This is a silicon rod containing boron. A molten zone has travelled along it several times, always from left to right, and each time the growing crystal rejected some boron into the melt. The curves are calculated for a very long rod with a well-stirred melt and no diffusion in the solid. I'd like us to find out how much boron one pass carries away, a quantity that has no axis here.

Start at the left edge. The first four passes lower the front end by about 0.45 of the starting concentration $C_0$, the next four by only about 0.16. Now move to four zone lengths and compare the same two steps there. Their order is reversed.

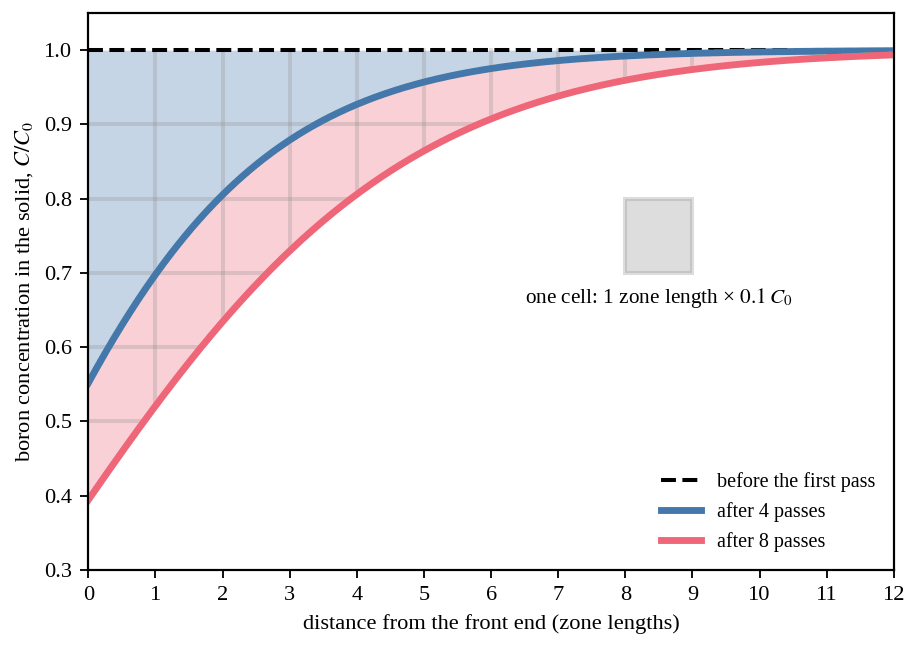

So we need the whole area. The grey cell is our coin: ten of them make the boron that one zone length held at the start. Count the blue region, column by column. In the first column the blue is a little under four cells deep on average. Carry on to the right and call your total $N$.

Now count the pink region. Within counting error, you get $N$ again. The later passes carry off as much boron as the early ones; they collect more of it further along.

Four passes made each region, so one pass carries off
$$r=\frac{N}{10\times 4}$$
zone lengths' worth of original boron.

This number also gives us the partition coefficient $k$, the boron concentration in the freezing solid divided by that in the melt. Far to the right, where the curves meet the dashed line, the zone freezes out solid at $C_0$, so its liquid must be at $C_0/k$. It holds $1/k$ units, where the same length of untouched rod holds one. The surplus is what it brought from the front:
$$r=\frac1k-1,\qquad k=\frac{1}{1+r}.$$

Put in your count. The curves were computed with $k=0.8$; see how close your cells bring you.